# Y-function extraction free of first-order mobility attenuation

**Student:** My n-channel transistor has three stacked sheets. Its current is lowered by a mobility that falls with gate voltage and by series resistance. I know the size of neither effect. How can one straight line give me the threshold voltage and the gain factor?

**Lecturer:** Divide the drain current $I$ by the square root of the transconductance $g_m$. From premises that I will list, we shall derive

$$Y\equiv\frac{I}{\sqrt{g_m}}=\sqrt{B V_d}\,\left(V_G-V_t-\frac{V_d}{2}\right).$$

Here $V_G$ and $V_d$ are the gate and drain voltages measured from the outer source terminal, $V_t$ is the threshold voltage and $B$ is the gain factor. Neither the mobility attenuation nor the series resistance appears on the right.

## Premises

**Student:** Then I want to see what you assume before anything cancels.

**Lecturer:** There are five premises.

1. The three sheets are identical and act in parallel between the same internal source and drain nodes. Current is positive when it enters the drain. The gate carries no current.
2. In each sheet the mobile charge per unit channel length has magnitude $q(x)=c\,[V_G-V_t-V(x)]$. Here $c$ is the gate capacitance per unit length of one sheet, and $V(x)$ is the electron quasi-Fermi potential, expressed as a voltage that rises from source to drain.
3. The mobility has one value along the channel, $\mu=\mu_0/(1+\theta_0\bar u)$. The constant $\theta_0\ge 0$ describes first-order attenuation, and $\bar u$ is the mean of the overdrives $V_G-V_t-V$ at the two channel ends.
4. The source and drain resistances are equal, $R_s=R_d=R/2$. Their sum $R$ depends on neither gate voltage nor current.
5. The drain voltage is positive and held fixed while the gate voltage is swept, with $V_G-V_t>V_d$.

**Student:** Does the second premise leave out diffusion?

**Lecturer:** No. The drift-diffusion current of one sheet can be written with the gradient of the quasi-Fermi potential,

$$I_1=\mu\,q(x)\,\frac{dV}{dx},$$

and that gradient contains both the drift and the diffusion part. What the second premise does restrict is the charge: it has to be linear in the overdrive. The derivation therefore covers strong inversion described by that linear law.

## From the channel to the terminal current

**Student:** Go on, but don't skip the integral.

**Lecturer:** In steady state $I_1$ is the same at every $x$. Integrate over the channel length $L$, with internal end potentials $V_S$ and $V_D$:

$$I_1L=\mu c\int_{V_S}^{V_D}(V_G-V_t-V)\,dV
=\mu c\,(V_D-V_S)\left(V_G-V_t-\frac{V_S+V_D}{2}\right).$$

The last bracket is the mean overdrive $\bar u$ of the third premise. Add the three equal currents and define $B=3\mu_0c/L$. This gives

$$I=\frac{B\,\bar u}{1+\theta_0\bar u}\,(V_D-V_S).$$

**Student:** But $V_S$ and $V_D$ are inside the device, and I can't measure them. Doesn't the resistance also change the effective gate voltage?

**Lecturer:** It raises the internal source and lowers the internal drain:

$$V_S=\frac{IR}{2},\qquad V_D=V_d-\frac{IR}{2}.$$

Take the sum and the difference:

$$V_S+V_D=V_d,\qquad V_D-V_S=V_d-IR.$$

The sum contains no current. The mean overdrive is therefore fixed by outer voltages,

$$\bar u=u\equiv V_G-V_t-\frac{V_d}{2}.$$

The resistance acts through the difference. Insert both results and clear the denominator:

$$I(1+\theta_0u)=Bu(V_d-IR).$$

Collect the terms in $I$:

$$I\,[1+\theta_0u+BRu]=BV_du,$$

so that

$$I=\frac{BV_d\,u}{1+\theta u},\qquad \theta=\theta_0+BR.$$

The fifth premise makes $u$ positive. Multiplying the current by $R$ gives $IR/V_d=BRu/(1+\theta_0u+BRu)<1$. Hence $V_D>V_S$, and both internal potentials lie between 0 and $V_d$. The charge in the second premise is then positive along the whole channel.

**Student:** You used equal resistances to remove the current from the sum. What if they differ?

**Lecturer:** Then the sum becomes $V_d+I(R_s-R_d)$, and the mean overdrive becomes

$$\bar u=u-\frac{I(R_s-R_d)}{2}.$$

For current driven through the channel by a positive $V_d$, we have $V_D>V_S$ and thus $IR<V_d$. Since $|R_s-R_d|\le R$, the added shift is smaller in magnitude than $V_d/2$. It vanishes as $V_d$ tends to zero. At finite $V_d$ the derivation that follows uses equal resistances.

**Student:** And if each sheet has its own contact resistance instead of sharing one?

**Lecturer:** Let each sheet have gain factor $B/3$ and a private total resistance $r$, split equally between source and drain. The same algebra for one sheet gives $\theta=\theta_0+Br/3$. Three such branches in parallel correspond to $R=r/3$, so $\theta=\theta_0+BR$ again. For identical sheets the terminal current is the same in both arrangements.

## The cancellation

**Student:** Now show me where $\theta$ goes.

**Lecturer:** The transconductance is the derivative of $I$ with respect to $V_G$ at fixed $V_d$. Because $V_t$ and $V_d$ are constant, $du/dV_G=1$. The quotient rule gives

$$g_m=BV_d\,\frac{(1+\theta u)-\theta u}{(1+\theta u)^2}
=\frac{BV_d}{(1+\theta u)^2}.$$

Both $u$ and $1+\theta u$ are positive, so the positive square root is

$$\sqrt{g_m}=\frac{\sqrt{BV_d}}{1+\theta u}.$$

Divide the current by it:

$$Y=\frac{BV_du}{1+\theta u}\cdot\frac{1+\theta u}{\sqrt{BV_d}}
=\sqrt{BV_d}\,u.$$

The factor $1+\theta u$ has cancelled completely, without an expansion in small $\theta u$.

**Student:** Why the square root? Would another power of $g_m$ do?

**Lecturer:** Try a power $p$:

$$\frac{I}{g_m^{\,p}}=(BV_d)^{1-p}\,u\,(1+\theta u)^{2p-1}.$$

For $\theta>0$ the last factor is independent of $u$ when $2p-1=0$, and for no other $p$. That fixes $p=1/2$.

**Student:** It still looks like a lucky match of powers. Is there a reason behind it?

**Lecturer:** Look at the total resistance between the outer terminals:

$$\frac{V_d}{I}=\frac{1+\theta u}{Bu}=\frac{1}{Bu}+\frac{\theta_0}{B}+R.$$

First-order attenuation adds the constant $\theta_0/B$, and the series resistance adds the constant $R$. Now differentiate the reciprocal current:

$$-\frac{d}{dV_G}\left(\frac1I\right)=\frac{g_m}{I^2}=\frac{1}{Y^2}.$$

The function $Y$ thus depends on the slope of $1/I$. A term that adds a constant to $V_d/I$ has zero slope and cannot enter $Y$. The remaining term gives $1/Y^2=1/(BV_du^2)$, which is the same result again.

## What a straight line proves

**Student:** Suppose my plot of $Y$ against $V_G$ is straight. Does that prove your current law?

**Lecturer:** It proves the shape. Let $Y=Sw$ with $S>0$ and $w=V_G-V_0>0$. Then

$$\frac{1}{I^2}\frac{dI}{dw}=\frac{1}{S^2w^2}.$$

Integrating once gives

$$\frac1I=\frac{1}{S^2w}+K,\qquad I=\frac{S^2w}{1+KS^2w}.$$

This is the first-order law, and $KS^2$ plays the part of $\theta$. The attenuation is the integration constant that differentiation had removed.

**Student:** So does a straight line also guarantee that $S^2/V_d$ is the true $B$?

**Lecturer:** That takes the fourth premise as well. Suppose the resistance contains a part that falls with gate voltage, $R=R_0+k/u$ with constant $k>0$. The current is then

$$I=\frac{BV_du}{1+Bk+(\theta_0+BR_0)u}.$$

Divide numerator and denominator by $1+Bk$. The law has its old form, with $B$ replaced by

$$B'=\frac{B}{1+Bk}.$$

The plot is still straight and has the same intercept, yet its slope gives $B'<B$. Straightness alone cannot reveal this error.

**Student:** Then which departure would I see as curvature?

**Lecturer:** Add a second-order term to the denominator:

$$I=\frac{BV_du}{1+\theta u+\theta_2u^2}.$$

In the derivative, the numerator becomes

$$1+\theta u+\theta_2u^2-u(\theta+2\theta_2u)=1-\theta_2u^2.$$

The linear coefficient cancels, and the quadratic one remains:

$$Y=\frac{\sqrt{BV_d}\,u}{\sqrt{1-\theta_2u^2}},\qquad \theta_2u^2<1.$$

A resistance $R=R_0+R_1u$ produces such a term, with $\theta_2=BR_1$. For $\theta_2>0$ the curve bends upwards, because

$$\frac{d^2Y}{du^2}=\frac{3\sqrt{BV_d}\,\theta_2u}{(1-\theta_2u^2)^{5/2}}>0.$$

The first derivative is $\sqrt{BV_d}\,(1-\theta_2u^2)^{-3/2}$, which exceeds $\sqrt{BV_d}$ for $u>0$. A line through two points of this curve therefore overestimates $B$. Since the curve is convex and passes through the origin, that line lies below zero at $u=0$. It crosses zero at positive $u$ and overestimates $V_t$ too.

**Student:** You also made the sheets identical. What if their thresholds differ?

**Lecturer:** Take private resistances, so that each sheet obeys the first-order law with the same $\theta$, and let the thresholds be $V_t-\delta$, $V_t$ and $V_t+\delta$. With $f(u)=u/(1+\theta u)$, the sum of the three currents is, to second order in $\delta$,

$$I\approx BV_d\left[f+\frac{\delta^2}{3}f''\right],\qquad
g_m\approx BV_d\left[f'+\frac{\delta^2}{3}f'''\right].$$

The derivatives are $f''=-2\theta/(1+\theta u)^3$ and $f'''=6\theta^2/(1+\theta u)^4$. Expanding the quotient to the same order gives

$$Y\approx\sqrt{BV_d}\left[u-\frac{\theta\delta^2(2+3\theta u)}{3(1+\theta u)^2}\right].$$

The attenuation returns, multiplied by the square of the threshold spread. Its complete cancellation rests on the first premise.

## Reading off the parameters

**Student:** Back to identical sheets and constant $R$. Which numbers do I take from the line?

**Lecturer:** Take two gate voltages $V_{G1}$ and $V_{G2}$, and form

$$S=\frac{Y_2-Y_1}{V_{G2}-V_{G1}}.$$

Since $S=\sqrt{BV_d}$ and $Y_1=S(V_{G1}-V_t-V_d/2)$,

$$B=\frac{S^2}{V_d},\qquad
V_t=V_{G1}-\frac{Y_1}{S}-\frac{V_d}{2}.$$

The line crosses zero at $V_t+V_d/2$, so half the drain voltage has to be subtracted from the intercept.

**Student:** My instrument gives currents at separate gate voltages. What happens if I replace the derivative by a difference?

**Lecturer:** Take currents at $u+h$ and $u-h$, with $0<h<u$. Direct subtraction gives

$$\frac{I(u+h)-I(u-h)}{2h}=\frac{BV_d}{(1+\theta u)^2-\theta^2h^2}.$$

For $\theta>0$ this exceeds $g_m$. The value of $Y$ computed from it is the true one multiplied by

$$\sqrt{1-\frac{\theta^2h^2}{(1+\theta u)^2}}.$$

The relative error is of second order in $h$.

**Student:** Can I get $\theta$ back afterwards?

**Lecturer:** Yes. With $B$ and $V_t$ known, solve the current law for it:

$$\theta=\frac{BV_d}{I}-\frac1u.$$

The current contains $\theta_0$ and $R$ through the sum $\theta_0+BR$. Two pairs $(\theta_0,R)$ with the same sum give the same current at every allowed $V_G$ and $V_d$. Terminal currents of this one device therefore can't separate them. If $R$ is known independently, then $\theta_0=\theta-BR$.

**Student:** Why not draw a tangent to the current curve itself and take its intercept?

**Lecturer:** From our formulas, $I/g_m=u(1+\theta u)$. The tangent at $V_G$ crosses zero at

$$V_G-\frac{I}{g_m}=V_t+\frac{V_d}{2}-\theta u^2.$$

After subtracting $V_d/2$, the threshold from the tangent is too low by $\theta u^2$. This error contains the very attenuation that $Y$ removes.

## Numerical illustration

**Student:** Put numbers in. I have three sheets and a total series resistance of 200 Ω.

**Lecturer:** I take that resistance as $R$, the sum of the source and drain sides for the whole device. For a model transistor I assume a gain factor of 1 mA/V² per sheet, $\theta_0$ = 0.5 V⁻¹ and $V_t$ = 0.25 V. The drain voltage is 50 mV. Then

- $B$ = 3 mA/V²,
- $BR$ = 0.600 V⁻¹,
- $\theta$ = 1.10 V⁻¹.

In this model the series resistance contributes more to $\theta$ than the mobility does. The current law and its derivative give three readings:

| $V_G$ (V) | $I$ (µA) | $g_m$ (µA/V) | $Y$ ((µA V)$^{1/2}$) |
|---|---|---|---|
| 0.5 | 27.1 | 96.4 | 2.76 |
| 0.65 | 39.8 | 75.2 | 4.59 |
| 0.8 | 49.9 | 60.3 | 6.43 |

**Student:** Two points fit a line whatever the law. I'll use the outer rows, as points 1 and 2, and keep the middle one as a check.

**Lecturer:** The outer rows give a slope $S$ of 12.2 (µA/V)$^{1/2}$. At the middle gate voltage their line predicts $Y$ = 4.59 (µA V)$^{1/2}$, in agreement with the table. The extracted parameters are

- $B=S^2/V_d$ = 3 mA/V²,
- $V_t=V_{G1}-Y_1/S-V_d/2$ = 0.250 V.

Both reproduce the assumed values, and the extraction needed neither $R$ nor $\theta_0$ as an input.

**Student:** And if I remove the resistance altogether?

**Lecturer:** At $V_G$ = 0.8 V the current rises from 49.9 µA to 62.4 µA, and $g_m$ rises from 60.3 to 94.1 µA/V. Their combination $Y$ is 6.43 (µA V)$^{1/2}$, the same as with the resistance in place.

**Student:** What would the tangent have told me there, with the resistance included?

**Lecturer:** It gives a threshold of −0.0532 V, which is 0.303 V too low. The last step recovers the attenuation: the current at 0.8 V gives $\theta$ = 1.10 V⁻¹. Subtracting $BR$ with the known 200 Ω leaves $\theta_0$ = 0.500 V⁻¹, the value assumed for the mobility.

The extracted threshold voltage is plotted against the gate voltage $V_G$ at which the tangent is drawn, for $V_d$ = 50 mV and with $R$ = 200 Ω or no series resistance; the $Y$ line runs through the points at 0.5 V and at $V_G$. The tangent's threshold falls as $V_G$ rises, and falls faster with the resistance in place, while the $Y$ line stays at the assumed 0.25 V.

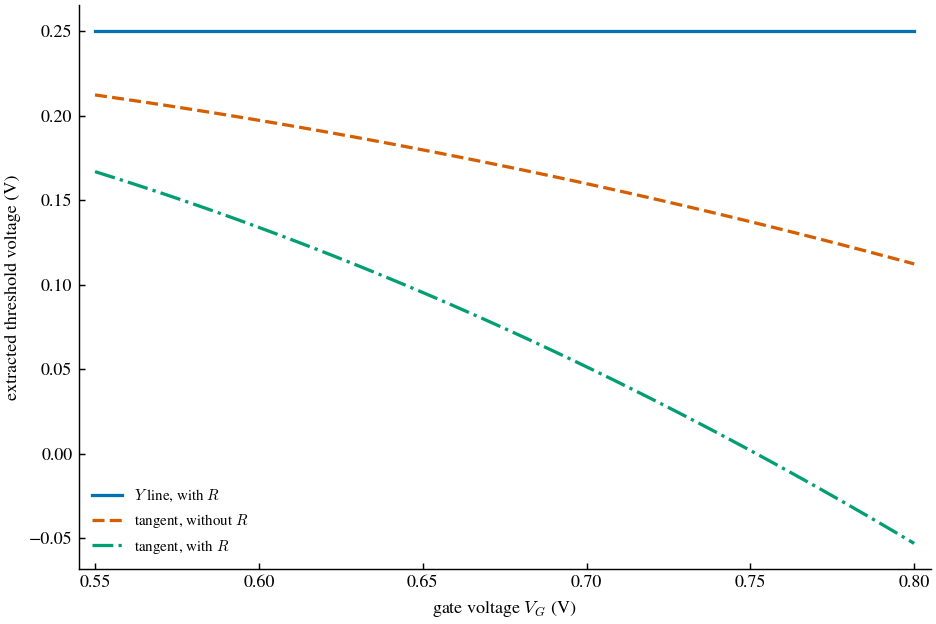

